# Singlet, triplet and the spin exchange operator

## Model

Two electrons occupy one orbital each on neighbouring donors in a model semiconductor, in zero magnetic field. Their spins are taken to couple isotropically:

$$H=J\,\mathbf S_1\cdot\mathbf S_2 .$$

Spins are in units of $\hbar$, so $J$ is an energy. Phases follow Condon and Shortley. The basis is $|{\uparrow\uparrow}\rangle,|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle,|{\downarrow\downarrow}\rangle$, with spin 1 written first.

## Diagonalisation

With $S^\pm=S^x\pm iS^y$,

$$\mathbf S_1\cdot\mathbf S_2=S_1^zS_2^z+\tfrac12\left(S_1^+S_2^-+S_1^-S_2^+\right)=\frac14\begin{pmatrix}1&0&0&0\\0&-1&2&0\\0&2&-1&0\\0&0&0&1\end{pmatrix}.$$

The parallel states have eigenvalue $\tfrac14$. The central block has eigenvalues $-\tfrac14\pm\tfrac12$, for the sum and the difference of the antiparallel states. The total spin $\mathbf S=\mathbf S_1+\mathbf S_2$ obeys $\mathbf S^2=\tfrac32+2\,\mathbf S_1\cdot\mathbf S_2$, whose eigenvalues $S(S+1)$ are therefore 2 and 0. With $M$ the eigenvalue of $S^z$:

| Multiplet | $S,M$ | State | $\mathbf S_1\cdot\mathbf S_2$ |
|---|---|---|---|
| triplet | $1,1$ | $\lvert{\uparrow\uparrow}\rangle$ | $+\tfrac14$ |
| triplet | $1,0$ | $(\lvert{\uparrow\downarrow}\rangle+\lvert{\downarrow\uparrow}\rangle)/\sqrt2$ | $+\tfrac14$ |
| triplet | $1,-1$ | $\lvert{\downarrow\downarrow}\rangle$ | $+\tfrac14$ |
| singlet | $0,0$ | $(\lvert{\uparrow\downarrow}\rangle-\lvert{\downarrow\uparrow}\rangle)/\sqrt2$ | $-\tfrac34$ |

Hence

$$E_t=\frac J4,\qquad E_s=-\frac{3J}4,\qquad \boxed{E_t-E_s=J}.$$

For $J>0$ the singlet is the ground state.

## Exchange operator

Define $P_{12}|m_1m_2\rangle=|m_2m_1\rangle$. From the table, $P_{12}=+1$ on the triplet and $-1$ on the singlet. The operator $\tfrac12+2\,\mathbf S_1\cdot\mathbf S_2$ takes the same values on these four states. They form a basis, so

$$\boxed{P_{12}=\tfrac12+2\,\mathbf S_1\cdot\mathbf S_2},\qquad H=\frac J2P_{12}-\frac J4 .$$

Since $P_{12}^2=1$, the exponential series sums to

$$e^{-iHt/\hbar}=e^{i\theta/2}\left(\cos\theta-iP_{12}\sin\theta\right),\qquad \theta=\frac{Jt}{2\hbar}.$$

Thus $|{\uparrow\downarrow}\rangle$ turns into $|{\downarrow\uparrow}\rangle$ with probability $\sin^2\theta$. At $t_{\rm swap}=\pi\hbar/|J|$ the evolution equals $P_{12}$ up to a phase: the two spin states are interchanged.

## Numbers

Assume $J=0.1$ meV. The model then has:

- levels $E_t=0.0250$ meV and $E_s=-0.0750$ meV;
- a splitting frequency $J/h=24.2$ GHz;
- a swap time $t_{\rm swap}=20.7$ ps;
- in thermal equilibrium at $T=0.5$ K, a singlet probability $\left(1+3e^{-J/k_BT}\right)^{-1}=0.772$, the factor 3 counting the triplet states.

The equilibrium probability of the singlet is plotted against temperature for $J=0.1$ meV, together with that of the whole triplet. The singlet dominates for $k_BT\ll J$, and the curves cross where $3e^{-J/k_BT}=1$, at $T=1.06$ K. For $k_BT\gg J$ all four states become equally likely, so the singlet and triplet probabilities approach $\tfrac14$ and $\tfrac34$.

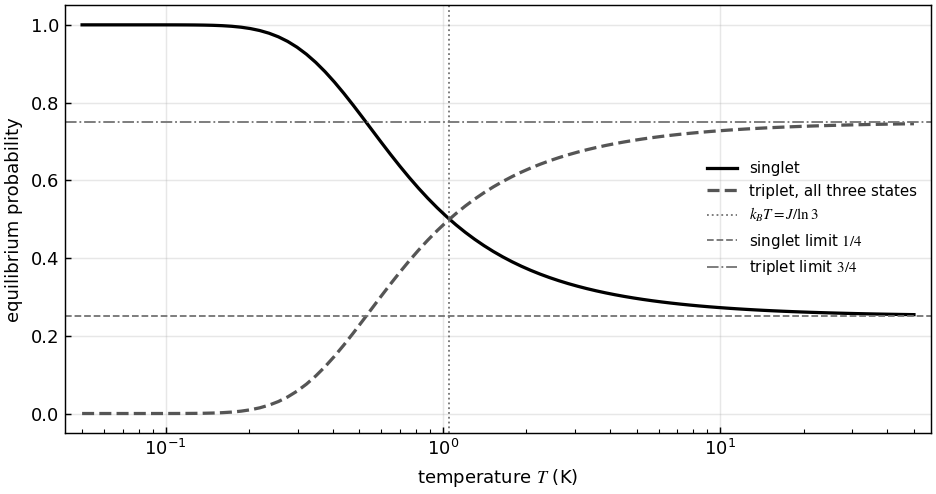

## Comparison with the general statement

Two equal spins $s$ couple to $S=0,1,\dots,2s$. Squaring $\mathbf S_1+\mathbf S_2$ gives, in multiplet $S$,

$$\mathbf S_1\cdot\mathbf S_2=\tfrac12S(S+1)-s(s+1),\qquad E_S-E_{S-1}=JS .$$

The symmetry of the Clebsch–Gordan coefficients,

$$\langle s\,m_2;s\,m_1|S\,M\rangle=(-1)^{2s-S}\langle s\,m_1;s\,m_2|S\,M\rangle ,$$

gives $P_{12}=(-1)^{2s-S}$. For $s=\tfrac12$ these formulas reproduce the eigenvalues $\tfrac14$ and $-\tfrac34$, the gap $J$ and both exchange signs. The amplitudes in the table are the coefficients $\langle\tfrac12\,m_1;\tfrac12\,m_2|S\,M\rangle$.

The linear form of $P_{12}$ rests on there being two multiplets. For $s\ge1$ there are at least three. Then $\mathbf S_1\cdot\mathbf S_2$ rises with $S$ while $P_{12}$ alternates in sign, so no linear relation connects them. For $s=1$ the eigenvalues $-2,-1,1$ must map to $+1,-1,+1$, which gives

$$P_{12}=(\mathbf S_1\cdot\mathbf S_2)^2+\mathbf S_1\cdot\mathbf S_2-1 .$$